# Double-pass transmission and thickness budget of a carbon nanotube EUV pellicle

## Statement

A pellicle film of thickness $t$ stands in vacuum in front of a reflecting mask. Light of vacuum wavelength $\lambda$ crosses it on the way to the mask and again on the way back. Each time it travels at the angle $\theta$ to the film normal, measured in vacuum. Fields vary as $e^{-i\omega\tau}$ with time $\tau$, and the refractive index of the film is

$$n=1-\delta+i\beta ,\qquad \beta>0 .$$

$T_2$ denotes the factor by which the film changes the intensity after both crossings; the reflectance of the mask is divided out. To leading order in $\delta$ and $\beta$, and with reflection by the film neglected,

$$T_2=\exp\!\left(-\frac{8\pi\beta t}{\lambda\cos\theta}\right). \tag{1}$$

$T_2$ falls as $t$ grows. A requirement $T_2\ge T_{\rm req}$ is therefore the same as

$$t\le t_{\max}=\frac{\lambda\cos\theta}{8\pi\beta}\,\ln\frac{1}{T_{\rm req}} . \tag{2}$$

**Form for a nanotube film.** Let the film hold $n_C$ carbon atoms per volume, averaged over tubes and voids, so that its areal carbon density is $N=n_Ct$. Let each atom have the absorption cross-section $\sigma$. Derivation B shows that $4\pi\beta/\lambda=n_C\sigma$. Equations (1) and (2) then become

$$T_2=\exp\!\left(-\frac{2N\sigma}{\cos\theta}\right),\qquad N\le N_{\max}=\frac{\cos\theta}{2\sigma}\ln\frac{1}{T_{\rm req}} . \tag{3}$$

At fixed $\sigma$ the budget for $N$ does not contain the porosity. The thickness budget does, through $t_{\max}=N_{\max}/n_C$: a film with half the mean carbon density may be twice as thick.

## Numbers for a model film

The wavelength is 13.5 nm and the angle is 6°. The model film has an assumed cross-section of 6 × 10⁻⁵ nm² per carbon atom and an assumed mean density of 20 carbon atoms per nm³. These two values give $\beta$ = 0.00129. The budgets are:

| Required $T_2$ | $N_{\max}$ (nm⁻²) | $t_{\max}$ (nm) |
|---|---|---|
| 0.95 | 425 | 21.3 |
| 0.9 | 873 | 43.7 |
| 0.8 | 1850 | 92.5 |

With an atomic mass of 12.011 amu, the middle row corresponds to an areal mass of 0.0174 g/m². All these budgets belong to the model, since they rest on the assumed cross-section and density.

How thick may the film be before it misses the required transmission, and how does its mean carbon density change the answer? The plot shows $T_2$ from equation (3) with $N=n_Ct$ against the thickness, for the model film and for one with half its density, at the fixed cross-section $\sigma$ = 6 × 10⁻⁵ nm² and angle $\theta$ = 6°. The curves reach $T_2$ = 0.9 at 43.7 nm for $n_C$ = 20 nm⁻³ and at 87.3 nm for half that density, so the thickness budget doubles.

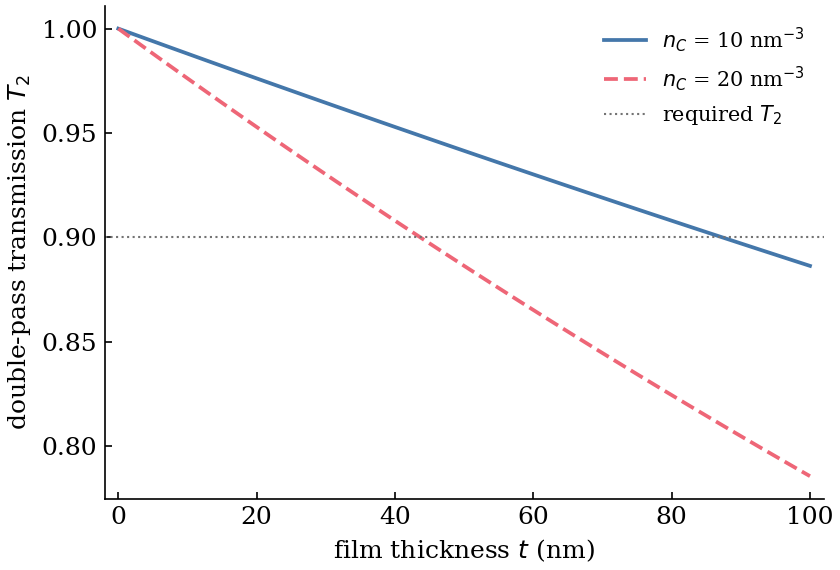

## Derivation A: a wave in an absorbing layer

This route replaces the nanotube network by a uniform layer of index $n$ and solves for the field.

**Step 1: the wave number across the film.** Put $k=2\pi/\lambda$, let $z$ run along the film normal and let $x$ lie in the plane of incidence. Continuity of the fields at the faces fixes the dependence on $x$ as $e^{ikx\sin\theta}$. Inside the film, a wave travelling towards larger $z$ has the form

$$E\propto e^{ik(x\sin\theta+qz)} .$$

The Helmholtz equation $\nabla^2E+n^2k^2E=0$ requires

$$q^2=n^2-\sin^2\theta ,$$

and the root with $\operatorname{Im}q>0$ decays in the direction of travel.

**Step 2: expansion for an index near one.** Write $n=1+u$ with $u=-\delta+i\beta$ and $|u|\ll\cos^2\theta$. Then

$$q=\sqrt{\cos^2\theta+2u+u^2}
=\cos\theta+\frac{u}{\cos\theta}-\frac{u^2\tan^2\theta}{2\cos\theta}+O(u^3).$$

Since $\operatorname{Im}u=\beta$ and $\operatorname{Im}u^2=-2\delta\beta$,

$$\operatorname{Im}q=\frac{\beta}{\cos\theta}\left(1+\delta\tan^2\theta\right)+O(u^3). \tag{4}$$

The leading term is $\beta/\cos\theta$. The term with $\delta$ is the effect of refraction on the path length.

**Step 3: the two faces.** Let $r$ be the amplitude reflection coefficient of the entrance face. With vacuum on both sides, entry and exit together contribute the amplitude factor $1-r^2$, and each internal round trip contributes $r^2e^{2ikqt}$. Summing the geometric series gives the transmitted amplitude

$$a=\frac{(1-r^2)\,e^{ikqt}}{1-r^2e^{2ikqt}} . \tag{5}$$

For an electric field normal to the plane of incidence,

$$r=\frac{\cos\theta-q}{\cos\theta+q}=-\frac{u}{2\cos^2\theta}+O(u^2).$$

For an electric field in the plane of incidence, up to a sign convention,

$$r=\frac{n^2\cos\theta-q}{n^2\cos\theta+q}=u\left(1-\frac{1}{2\cos^2\theta}\right)+O(u^2).$$

In both cases $r^2$ is of second order in $u$. Dropping it leaves $a=e^{ikqt}$.

**Step 4: one crossing.** The media before and behind the film are the same, so the intensity ratio is $|a|^2$:

$$T_1=|a|^2=e^{-2k\operatorname{Im}(q)\,t}
=\exp\!\left(-\frac{4\pi\beta t}{\lambda\cos\theta}\right).$$

**Step 5: the return.** The reflected wave makes the same angle with the normal and meets the same uniform layer from its other side. It has the same $q$ and the same factor $T_1$. Light that the film sends back towards the mask is left out by premise. Hence $T_2=T_1^2$, which is equation (1). Taking the logarithm of $T_2\ge T_{\rm req}$ and solving for $t$ gives equation (2).

**Check on the model film.** Take an assumed $\delta$ of 0.01 and the thickness 43.7 nm from the middle row of the table. Equation (5) with the unexpanded $q$, and with the electric field normal to the plane of incidence, gives $|a|^4$ = 0.89986, against 0.9 from equation (1). The refraction term in equation (4) raises the exponent by the relative amount $\delta\tan^2\theta$ = 1.1 × 10⁻⁴.

## Derivation B: photons that miss every atom

This route uses no solution for a wave crossing a layer. It counts the chances of absorption and then finds $\beta$ from the power that a unit volume takes up.

**Step 1: the footprint of one atom.** An atom with cross-section $\sigma$ removes the photons that pass through an area $\sigma$ normal to the beam. Projected along the beam onto the film plane, this area becomes $\sigma/\cos\theta$.

**Step 2: survival in one crossing.** Consider a patch of film of area $A$ with $M=NA$ carbon atoms. Project all atoms along the beam onto the film plane, and continue the patch periodically so that its edges play no part. The atoms have independent positions, uniformly distributed over the patch. A given photon misses one given atom with probability

$$1-\frac{\sigma}{A\cos\theta}=1-\frac{N\sigma}{M\cos\theta}.$$

It misses all $M$ atoms with the product of these probabilities. For a large patch at fixed $N$,

$$T_1=\lim_{M\to\infty}\left(1-\frac{N\sigma}{M\cos\theta}\right)^{M}
=\exp\!\left(-\frac{N\sigma}{\cos\theta}\right).$$

**Step 3: survival in both crossings.** Let the outward and return paths cross separate patches with independent atomic positions and equal $N$. The survival probabilities multiply:

$$T_2=\exp\!\left(-\frac{2N\sigma}{\cos\theta}\right).$$

This is the first part of equation (3). Solving $T_2\ge T_{\rm req}$ for $N$ gives the second part.

**Step 4: from cross-section to extinction coefficient.** In a nonmagnetic medium with relative permittivity $n^2$, let a plane wave have the local field amplitude $E$. The polarisation is $\varepsilon_0(n^2-1)E$. The work done by the field on it, averaged over a period, is the absorbed power per volume

$$w=\tfrac12\,\omega\varepsilon_0\operatorname{Im}(n^2)\,|E|^2
=\omega\varepsilon_0(1-\delta)\beta\,|E|^2 .$$

For a wave whose planes of equal phase and equal amplitude coincide, the magnetic field follows from $H=nE/(\mu_0c)$. The intensity is then

$$I=\tfrac12\operatorname{Re}(EH^*)=\tfrac12\,\varepsilon_0c\,(1-\delta)\,|E|^2 .$$

The quotient is

$$\frac{w}{I}=\frac{2\omega\beta}{c}=\frac{4\pi\beta}{\lambda}.$$

The same power is taken up by $n_C$ atoms per volume, each absorbing $\sigma I$. Therefore

$$n_C\sigma=\frac{4\pi\beta}{\lambda}. \tag{6}$$

**Step 5: the result.** Multiplying equation (6) by $t$ gives $N\sigma=4\pi\beta t/\lambda$. Inserted into the survival probability of Step 3, this yields equation (1), and the bound on $N$ turns into equation (2).

## What each route assumes

**Derivation A** assumes that

- the nanotube network acts on the wave as a uniform, isotropic layer with parallel faces and one index $n$;
- $|u|\ll\cos^2\theta$, and terms of second order in $u$ are dropped at given $kt$;
- light returned by the film towards the mask is discarded. This is a separate premise: such light has an amplitude of first order in $u$, so the estimate of $r^2$ in Step 3 does not cover it.

It needs neither atoms nor independent absorption events. Its expansion yields the refraction term in equation (4).

**Derivation B** assumes that

- photons travel in straight lines at the angle $\theta$ and are lost by absorption alone, so refraction, reflection and scattering are left out;
- every carbon atom has the same $\sigma$, whatever the tube direction and the polarisation;
- atomic positions are independent along the film plane, and the two crossings sample independent patches of equal $N$;
- the mean absorbed power per volume defines an effective $\beta$ through equation (6).

It needs no wave solution for the layer and no sharp film faces. The distribution of the atoms along the normal drops out, because the projection in Step 2 removes it.

## Consequences for the budget

**Uneven areal density.** Let the two crossings meet local densities $N_1$ and $N_2$, each uniform over its patch. The survival probabilities of Derivation B then give

$$T_2=\exp\!\left[-\frac{(N_1+N_2)\sigma}{\cos\theta}\right].$$

A requirement at every point of the mask reads $N_1+N_2\le2N_{\max}$ for each pair of crossings. A requirement on the average over the mask is weaker. The exponential is convex, so Jensen's inequality gives

$$\langle T_2\rangle\ge\exp\!\left[-\frac{\langle N_1+N_2\rangle\sigma}{\cos\theta}\right].$$

A film whose mean density meets equation (3) therefore meets the averaged requirement as well.

As an illustration, let half of the model film have a density above $N_{\max}$ by an assumed fraction $f$ = 0.5, and the other half a density below it by the same fraction. Let the two crossings be independent. With $y=N_{\max}\sigma/\cos\theta$ the average is

$$\langle T_2\rangle=e^{-2y}\cosh^2(fy),$$

which is 0.9006 for $T_{\rm req}$ = 0.9. A path that meets the denser half twice has $T_2$ = 0.854, below the requirement.

**Density tolerance.** Differentiating equation (3) at fixed $\sigma$ and $\theta$ gives

$$\frac{dT_2}{T_2}=-\ln\!\left(\frac1{T_2}\right)\frac{dN}{N}.$$

At $T_2$ = 0.9, the relative change of the transmission is 0.105 times the relative change of the areal density, with opposite sign.

**A coating on the tubes.** Let a coating add the optical depth $s$ for one crossing at normal incidence, spread evenly over the film. Its survival factor for one oblique crossing is $e^{-s/\cos\theta}$, and the factors multiply. The carbon budget shrinks to

$$N\le N_{\max}-\frac{s}{\sigma}.$$

For an assumed $s$ of 0.01 and the requirement $T_2\ge$ 0.9, the model film may hold 707 carbon atoms per nm² instead of 873.